# Minimum diffusivity under local defect recombination equilibrium

A dopant that diffuses through both self-interstitials (I) and vacancies (V) can be slowed by an interstitial supersaturation, because recombination then lowers the vacancy concentration. The five problems below derive how far it can be slowed, and what a measured slowdown says about the mechanism.

**Conventions**

- An asterisk marks thermal equilibrium at the same temperature and Fermi level.
- $s=C_I/C_I^*$ and $v=C_V/C_V^*$ are the normalized defect concentrations.
- $D$ is the dopant diffusivity, and $f_I$ is the interstitial-mediated fraction of $D^*$, so $0\le f_I\le 1$.

## Problem 1: From pairs to a diffusivity

A substitutional dopant A moves only as the pairs AI and AV, with pair diffusivities $d_I$ and $d_V$. Pairing is in local equilibrium, the pairs are a vanishing fraction of the dopant, no electric field acts on them, and $C_I$ and $C_V$ are uniform across the dopant profile. Express $D/D^*$ through $f_I$, $s$ and $v$.

**Solution.** Mass action for A + I ⇌ AI and A + V ⇌ AV gives

$$C_{AI}=K_I C_A C_I,\qquad C_{AV}=K_V C_A C_V .$$

The dopant flux is the sum of the two pair fluxes. Since $C_I$ and $C_V$ are uniform, the gradient acts on $C_A$ alone:

$$J=-d_I\frac{\partial C_{AI}}{\partial x}-d_V\frac{\partial C_{AV}}{\partial x}
=-\left(d_IK_IC_I+d_VK_VC_V\right)\frac{\partial C_A}{\partial x}.$$

The bracket is $D$. At equilibrium it equals $D^*=d_IK_IC_I^*+d_VK_VC_V^*$, and the interstitial fraction is $f_I=d_IK_IC_I^*/D^*$. The coefficients $d$ and $K$ are unchanged at fixed temperature and Fermi level, so division by $D^*$ gives

$$\boxed{\frac{D}{D^*}=f_I\,s+(1-f_I)\,v}$$

## Problem 2: The minimum

Interstitials and vacancies now recombine fast enough to keep $C_IC_V=C_I^*C_V^*$ locally. For $0<f_I<1$, find the smallest possible $D/D^*$ and the $s$ at which it occurs.

**Solution.** Dividing the condition by $C_I^*C_V^*$ gives $sv=1$, so $v=1/s$ and

$$\frac{D}{D^*}=f_I s+\frac{1-f_I}{s}.$$

The product of the two terms is $f_I(1-f_I)$, independent of $s$. Completing the square therefore gives

$$\frac{D}{D^*}=2\sqrt{f_I(1-f_I)}+\left(\sqrt{f_I s}-\sqrt{\frac{1-f_I}{s}}\right)^2 .$$

The square is never negative, and it vanishes when $f_Is=(1-f_I)/s$. Hence

$$\boxed{\frac{D}{D^*}\ge 2\sqrt{f_I(1-f_I)},\quad\text{with equality at } s_m=\sqrt{\frac{1-f_I}{f_I}}}$$

At $s_m$ both mechanisms carry equal shares of the diffusion. The minimum lies at $s_m>1$ when $f_I<1/2$, and at $s_m<1$ when $f_I>1/2$.

## Problem 3: Reading the minimum backwards

A ratio $r=D/D^*<1$ is observed at a constant but unknown $s>1$. Which values of $f_I$ are possible?

**Solution.** The minimum gives $r\ge2\sqrt{f_I(1-f_I)}$. This also holds at $f_I=0$ and $f_I=1$, where the right side is zero. Squaring yields

$$f_I^2-f_I+\frac{r^2}{4}\ge0 ,$$

which permits two ranges:

$$f_I\le\frac{1-\sqrt{1-r^2}}{2}\qquad\text{or}\qquad f_I\ge\frac{1+\sqrt{1-r^2}}{2}.$$

The sign of $s-1$ decides between them. Factoring the deviation from equilibrium gives

$$\frac{D}{D^*}-1=\frac{(s-1)\left[(1+s)f_I-1\right]}{s}.$$

For $s>1$ the left side is negative only if $f_I<1/(1+s)$, which is below $1/2$. The upper range is excluded, and

$$\boxed{f_I\le f_{\max}(r)=\frac{1-\sqrt{1-r^2}}{2}}$$

The bound cannot be tightened without knowledge of $s$: it is reached when $s$ equals

$$s_m=\frac{1+\sqrt{1-r^2}}{r}.$$

If a constant $s$ is known, solving $r=f_Is+(1-f_I)/s$ replaces the bound by a value:

$$f_I=\frac{rs-1}{s^2-1}.$$

## Problem 4: Supersaturation that changes with time

A buried dopant layer is annealed for a time $t$ while $s$ varies, with $s\ge1$ throughout. The layer stays clear of the surface, and $D$ is uniform across it at each moment.

1. Which ratio do the layer widths give?
2. Does the bound of Problem 3 hold for that ratio?
3. What if recombination lags, so that $C_IC_V\ge C_I^*C_V^*$?

**Solution.** *Part 1.* Let $\sigma^2$ be the variance of the depth profile. Multiply $\partial C_A/\partial t=D(t)\,\partial^2C_A/\partial x^2$ by $(x-x_0)^2$, where $x_0$ is the fixed centroid, and integrate by parts twice. The boundary terms vanish because the layer is clear of the surface, which leaves

$$\frac{d\sigma^2}{dt}=2D(t).$$

With the same initial width $\sigma_0$ and the same duration for an oxidizing and an inert anneal, the latter at $D^*$, the widths give the time average

$$\bar r=\frac{1}{t}\int_0^t\frac{D(t')}{D^*}\,dt'=\frac{\sigma_{ox}^2-\sigma_0^2}{\sigma_{in}^2-\sigma_0^2}.$$

*Part 2.* At each moment $D/D^*\ge2\sqrt{f_I(1-f_I)}$, so the average obeys the same inequality. If $f_I$ were $1/2$ or more, the factored form in Problem 3 would give $D/D^*\ge1$ at each moment, because $s\ge1$. An average $\bar r<1$ therefore again selects the lower range, and $f_I\le f_{\max}(\bar r)$.

*Part 3.* A lag means $v\ge1/s$, so Problem 1 gives

$$\frac{D}{D^*}\ge f_Is+\frac{1-f_I}{s}.$$

Both steps of Part 2 use lower limits on $D/D^*$, so they still hold. The bound on $f_I$ survives the lag.

## Problem 5: Tin in silicon beneath an oxidizing surface

Two silicon samples with identical buried tin layers are annealed at 1050 °C for 7200 s, one in an inert ambient and one beneath an oxidizing surface. The widths are made-up readings for this exercise:

| Profile | Standard deviation $\sigma$ (nm) |
|---|---|
| Before annealing | 20 |
| After the inert anneal | 58 |
| After the oxidizing anneal | 47 |

Each width may be wrong by up to 1 nm. The model takes tin to diffuse by the pair mechanisms of Problem 1, the inert sample to stay at defect equilibrium, and the oxidizing surface to inject interstitials so that $s\ge1$. Recombination is in local equilibrium, and the conditions of Problem 4 hold.

1. Bound $f_I$ for tin.
2. Include the width errors.
3. Find the least peak supersaturation compatible with the nominal readings.
4. Find $f_I$ if $s$ is constant at an assumed value of 2.

**Solution.** *Part 1.* The inert sample gives $D^*=(\sigma_{in}^2-\sigma_0^2)/(2t)$ = 2.06 × 10⁻¹⁵ cm²/s. The ratio of variance increases is $\bar r$ = 0.610. This is below 1, so Problem 4 applies:

$$f_I\le\frac{1-\sqrt{1-\bar r^2}}{2}.$$

The right side is **0.104**. At least 0.896 of the equilibrium tin diffusivity is therefore vacancy-mediated in this model. The bound would be reached at a constant $s$ of 2.94.

*Part 2.* The bound rises with $\bar r$, so the largest $\bar r$ within the errors gives the safe bound. Writing

$$\bar r=1-\frac{\sigma_{in}^2-\sigma_{ox}^2}{\sigma_{in}^2-\sigma_0^2}$$

with $\sigma_0<\sigma_{ox}<\sigma_{in}$ shows that $\bar r$ grows when $\sigma_{ox}$ is raised and when $\sigma_{in}$ or $\sigma_0$ is lowered. Shifting each width by 1 nm in that direction gives $\bar r$ = 0.673 and $f_I\le$ **0.130**. The vacancy share remains at least 0.870.

*Part 3.* Suppose $s<1/\bar r$ throughout the anneal. Then $1/s>\bar r$, and also $s\ge1>\bar r$. The weighted mean $f_Is+(1-f_I)/s$ would exceed $\bar r$ at each moment, which contradicts its time average. The supersaturation must therefore have reached at least $1/\bar r$ = 1.64 at some time.

*Part 4.* For constant $s$, Problem 3 gives

$$f_I=\frac{\bar rs-1}{s^2-1},$$

which is 0.0735 for the assumed $s$. This lies below the bound of Part 1. Inserting it into $f_Is+(1-f_I)/s$ returns 0.610, the ratio obtained from the widths.

$D/D^*$ is plotted against a constant $s$ under local recombination equilibrium, for $f_I=0$, the value 0.0735 of Part 4, the bound $f_{\max}$ = 0.104 and twice that bound; the horizontal line marks the nominal $\bar r$ = 0.610. The curve for $f_{\max}$ just touches this line at its minimum, while the curve for twice the bound stays above it at every $s$. The curve for $f_I=0$ is the first to reach the line, at the least supersaturation 1.64 found in Part 3.

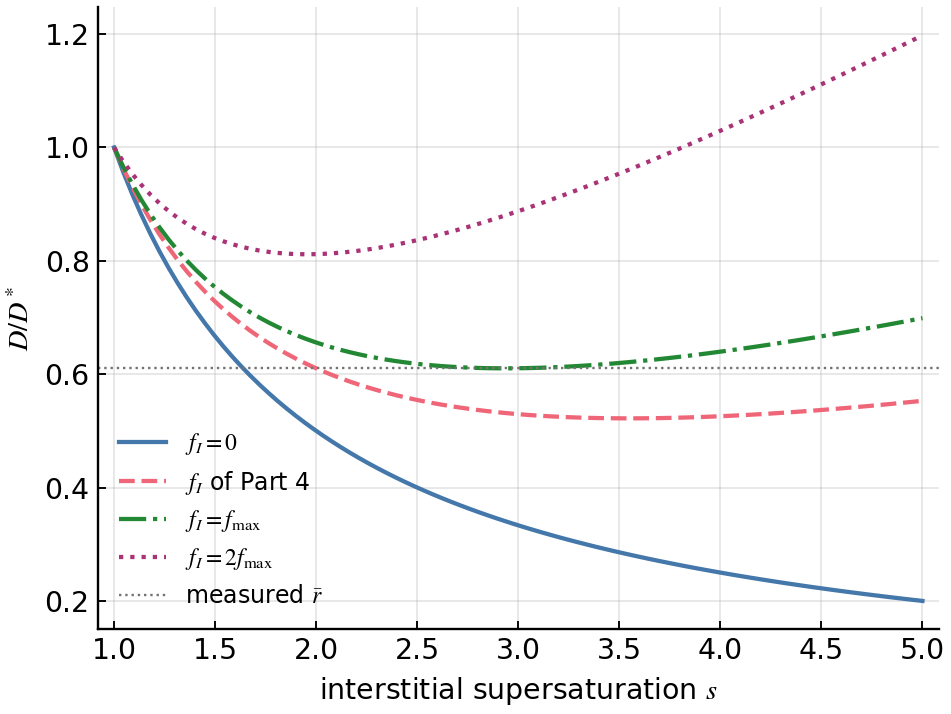

